\section{Response of D$_2$ formation on a small graphite grain}

\subsection*{The question}

A graphite grain on a cold, inert wafer exposes one basal face of area 1200 nm$^2$ at 15 K. Deuterium atoms arrive and stick at a flux of 10⁸ cm$^{-2}$\,s$^{-1}$. They hop over the face, and either desorb or meet and leave as D$_2$. How does the D$_2$ formation rate $R$ of the grain respond to each of these changes, made one at a time?
\begin{enumerate}
\item Hopping is slowed by raising its barrier by 3 meV.
\item The arriving flux is doubled.
\item The face area is halved at fixed flux.
\item The temperature is raised by 1 K.
\item The barrier is raised as in change 1, but on a grain that receives the larger flux 10¹² cm$^{-2}$\,s$^{-1}$ before and after the change.
\end{enumerate}

\subsection*{Model and conventions}

The model has one adsorption site per surface unit cell. With the in-plane lattice constant $a=$ 2.461 \AA\ (compiled value at 300 K, Wikipedia), used here for the cold grain as well, a face of area $\mathcal A$ has
\begin{equation}
S=\frac{2\mathcal A}{\sqrt3\,a^2}
\end{equation}
sites, here 2.29 × 10⁴. Let $N$ be the number of adsorbed atoms and $\phi$ the flux of atoms that stick. The three elementary rates are
\begin{equation}
F=\phi\mathcal A,\qquad W=\nu e^{-E_{\rm d}/k_{\rm B}T},\qquad A=\frac{\nu e^{-E_{\rm h}/k_{\rm B}T}}{S}.
\end{equation}
Here $F$ is the arrival rate on the whole face, taken as independent of $N$, and $W$ is the desorption rate per atom. Each atom hops at the rate $AS$, and its target site is taken to hold another atom with probability $(N-1)/S$. Every encounter forms D$_2$, which leaves at once. Reaction events therefore occur at the total rate $AN(N-1)$, and each event removes two atoms.

The assumed parameters are a common prefactor $\nu=$ 10¹² s$^{-1}$, a desorption barrier $E_{\rm d}=$ 40 meV and a hopping barrier $E_{\rm h}=$ 25 meV. They give $F=$ 0.00120 s$^{-1}$, $W=$ 0.0364 s$^{-1}$ and $A=$ 0.174 s$^{-1}$. All rates below are those of this model.

\subsection*{The recombination rate}

The probability $P_N$ of finding $N$ atoms obeys
\begin{align}
\dot P_N={}&F(P_{N-1}-P_N)+W\left[(N+1)P_{N+1}-NP_N\right]\nonumber\\
&+A\left[(N+2)(N+1)P_{N+2}-N(N-1)P_N\right],
\end{align}
with $P_{-1}=0$. Multiply the steady equation by $s^N$ and sum. The generating function $G(s)=\sum_N P_Ns^N$ then satisfies
\begin{equation}
F(s-1)G+W(1-s)G'+A(1-s^2)G''=0 .
\end{equation}
Division by $A(1-s)$ and the substitutions $x=1+s$, $w=W/A$, $f=F/A$ give
\begin{equation}
xG''+wG'-fG=0 .
\end{equation}
Two independent solutions are $x^{(1-w)/2}I_{w-1}(2\sqrt{fx})$ and $x^{(1-w)/2}K_{w-1}(2\sqrt{fx})$, where $I$ and $K$ are modified Bessel functions. The derivative of the second is $-\sqrt f\,x^{-w/2}K_w(2\sqrt{fx})$, which diverges as $x^{-w}$ for $x\to0$. For a finite mean population, however, $|G'|\le\langle N\rangle$ on $-1\le s\le1$. The second solution is thus excluded, and
\begin{equation}
G=C\,x^{(1-w)/2}I_{w-1}(2\sqrt{fx}),\qquad G''=C f\,x^{-(w+1)/2}I_{w+1}(2\sqrt{fx}).
\end{equation}
Normalisation requires $G=1$ at $s=1$. Since $R=A\langle N(N-1)\rangle=AG''(s=1)$,
\begin{equation}
R=\frac F2\,\frac{I_{W/A+1}(z)}{I_{W/A-1}(z)},\qquad z=\sqrt{8f} .
\end{equation}
The first derivative gives the mean population,
\begin{equation}
\langle N\rangle=\sqrt{\frac f2}\,\frac{I_{W/A}(z)}{I_{W/A-1}(z)},
\end{equation}
and the recurrence relation of the Bessel functions confirms the atom balance $R=(F-W\langle N\rangle)/2$.

\subsection*{Two limits for reasoning}

\paragraph{Sparse grain.} For $F\ll W$ the power series of the Bessel functions gives
\begin{equation}
R=\frac{F^2A}{W(W+A)}\left[1-\varepsilon+\cdots\right],\qquad
\varepsilon=\frac FW\,\frac{4}{2+W/A} .
\end{equation}
The leading term can be read as
\begin{equation}
R\simeq F\times\frac FW\times\frac{A}{W+A}.
\end{equation}
An atom arrives at rate $F$ and finds a partner with probability $F/W$. The pair reacts at twice the rate $A$ or loses one of its atoms at twice the rate $W$, so it reacts with probability $A/(W+A)$.

\paragraph{Crowded grain.} Let $F$ grow at fixed $W/A$. The large-argument expansion of the Bessel functions gives $\langle N\rangle\simeq\sqrt{f/2}$, and the atom balance then yields
\begin{equation}
R\simeq\frac F2\left(1-\frac{W}{\sqrt{2AF}}\right).
\end{equation}

\paragraph{Rate equation.} The rate equation replaces $\langle N(N-1)\rangle$ by $n^2$, where $n$ is its mean population:
\begin{equation}
R_{\rm re}=An^2=\frac{F-Wn}{2},\qquad n=\frac{\sqrt{W^2+8AF}-W}{4A}.
\end{equation}
To compare it with the master equation, define
\begin{equation}
g=\frac{\langle N(N-1)\rangle}{\langle N\rangle^2}=\frac{I_{w+1}(z)\,I_{w-1}(z)}{I_w(z)^2}.
\end{equation}
The Tur\'an inequality for modified Bessel functions, valid for $w>0$ and $z>0$, states that $g<1$. The true balance is $(F-W\langle N\rangle)/2=Ag\langle N\rangle^2$. With $g<1$ it requires $\langle N\rangle>n$, and $R=(F-W\langle N\rangle)/2$ then lies below $R_{\rm re}$. The rate equation thus overestimates $R$ at every flux in this model. For $8AF\ll W^2$ it gives $AF^2/W^2$; when $F\ll W$ holds too, this is too large by the factor $1+A/W$. On the crowded grain $1-g\simeq1/z\simeq1/(4\langle N\rangle)$, so the two descriptions merge for $\langle N\rangle\gg1$.

\subsection*{Prediction by reasoning}

On the original grain $F/W=$ 0.0330, so the sparse form serves for changes 1 to 4. Primes denote values after a change.

\paragraph{1. Slower hopping.} The hop rate falls to 0.0982 of its former value. Arrival and the chance of finding a partner stay the same to leading order; the pair's chance of reacting decreases. Hence $R$ falls, by the factor
\begin{equation}
\frac{R'}{R}\simeq\frac{A'}{A}\,\frac{W+A}{W+A'} .
\end{equation}
The second fraction exceeds one, so $R$ falls by less than the hop rate does. Before the change a pair reacts with probability 0.827, afterwards with probability 0.320. The predicted factor is 0.387.

\paragraph{2. Doubled flux.} Twice as many atoms arrive, and each is twice as likely to find a partner. $R$ therefore rises, by a factor of 4 to leading order. The correction $\varepsilon$, which is 0.0598 before the change, doubles as well, and the bracket $1-\varepsilon$ lowers the factor to 3.75.

\paragraph{3. Halved area.} The arrival rate is halved, which contributes a factor of one quarter. The pair searches half as many sites, so $A$ doubles. Together,
\begin{equation}
\frac{R'}{R}\simeq\frac{W+A}{2(W+A')} .
\end{equation}
Since $A'>A$, this is less than one half: $R$ falls by more than the area, and the yield per unit area falls too. The predicted factor is 0.274.

\paragraph{4. Higher temperature.} Hopping becomes faster, which by itself would raise $R$. But desorption has the higher barrier, so $W/A$ rises along with $W$. In the form
\begin{equation}
R\simeq\frac{F^2}{W(1+W/A)}
\end{equation}
both factors of the denominator increase, and $R$ falls. The predicted factor is 0.122.

\paragraph{5. Slower hopping on a crowded grain.} When hopping slows, atoms accumulate until they meet often enough to balance the supply. $R$ is then tied to $F/2$, and only the extra desorption from the larger population lowers it:
\begin{equation}
\frac{R'}{R}\simeq\frac{1-W/\sqrt{2A'F}}{1-W/\sqrt{2AF}} .
\end{equation}
The predicted factor is 0.960, a much weaker response than in change 1.

\subsection*{Calculation}

The Bessel formula gives $R=$ 3.09 × 10⁻⁵ s$^{-1}$ for the original grain, while the rate equation gives 1.21 × 10⁻⁴ s$^{-1}$, too large by a factor of 3.91. Evaluation before and after each change gives the factors $R'/R$ below. The column ``Leading order'' contains the sparse form for changes 1 to 4 and the crowded form for change 5.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Leading order & Bessel formula & Rate equation\\
\hline
1. Slower hopping & 0.387 & 0.397 & 0.145\\
2. Doubled flux & 4 & 3.79 & 3.03\\
3. Halved area & 0.274 & 0.281 & 0.500\\
4. Higher temperature & 0.122 & 0.128 & 0.105\\
5. Slower hopping, crowded & 0.960 & 0.962 & 0.962\\
\hline
\end{tabular}
\end{center}

All five signs are as predicted. For changes 1 to 4 the leading-order factors differ from those of the Bessel formula by at most 5.64 per cent.

The rate equation exaggerates the effect of slower hopping on the sparse grain. Its low-flux rate is proportional to $A$, whereas the true rate contains the reaction probability $A/(W+A)$, which cannot exceed one. It also misses the loss of yield per unit area in change 3: with $F\propto\mathcal A$ and $A\propto1/\mathcal A$, its solution has $n\propto\mathcal A$ and hence $R_{\rm re}\propto\mathcal A$.

In change 5 the mean population grows from 5.94 to 18.3 atoms. This growth offsets most of the loss in hop rate, and the rate equation reproduces the response. Slower hopping thus lowers D$_2$ formation strongly on the sparse grain here, where the slowed pair loses a partner more often than it reacts, and weakly on the crowded grain, where the population grows until reaction nearly balances supply.

The weakening of the response from change 1 to change 5 is shown by plotting $R'/R$ against the flux, with the hopping barrier raised by 3 meV on a face of 1200 nm$^2$ at 15 K. The factor of the Bessel formula rises from 0.397 at the flux of change 1 to 0.962 at that of change 5. The rate equation gives too small a factor on the sparse side and joins the Bessel formula on the crowded side.

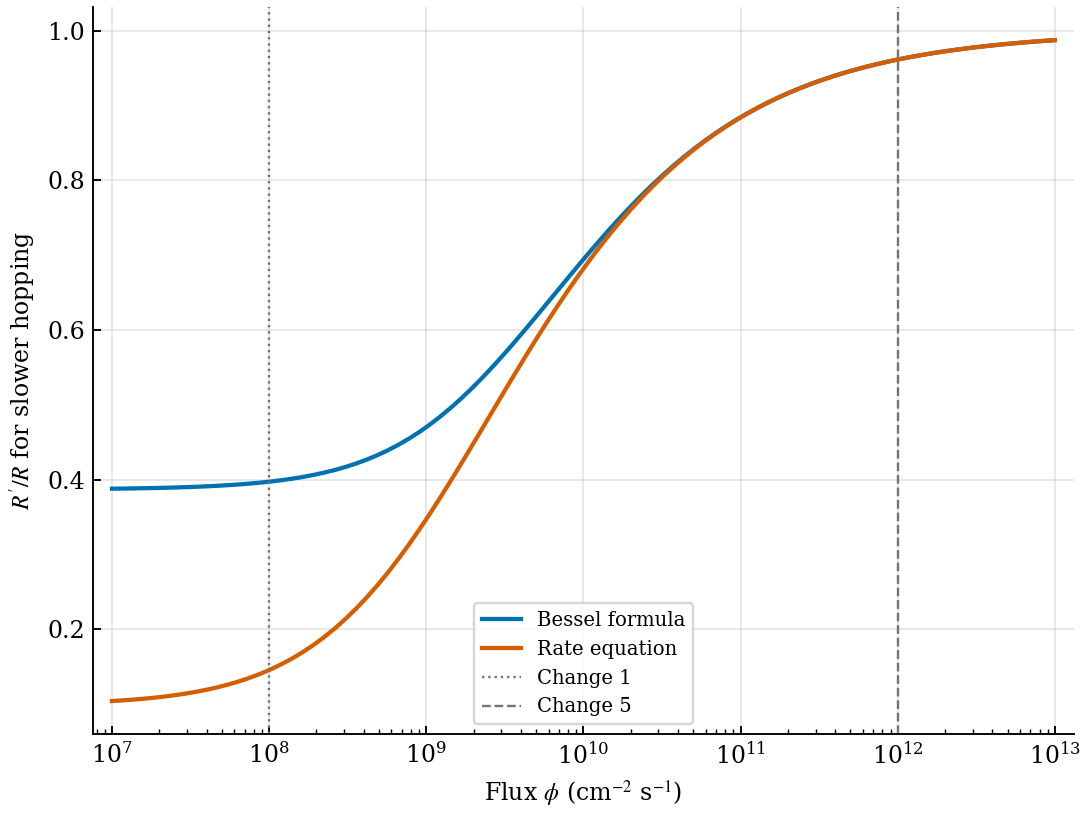

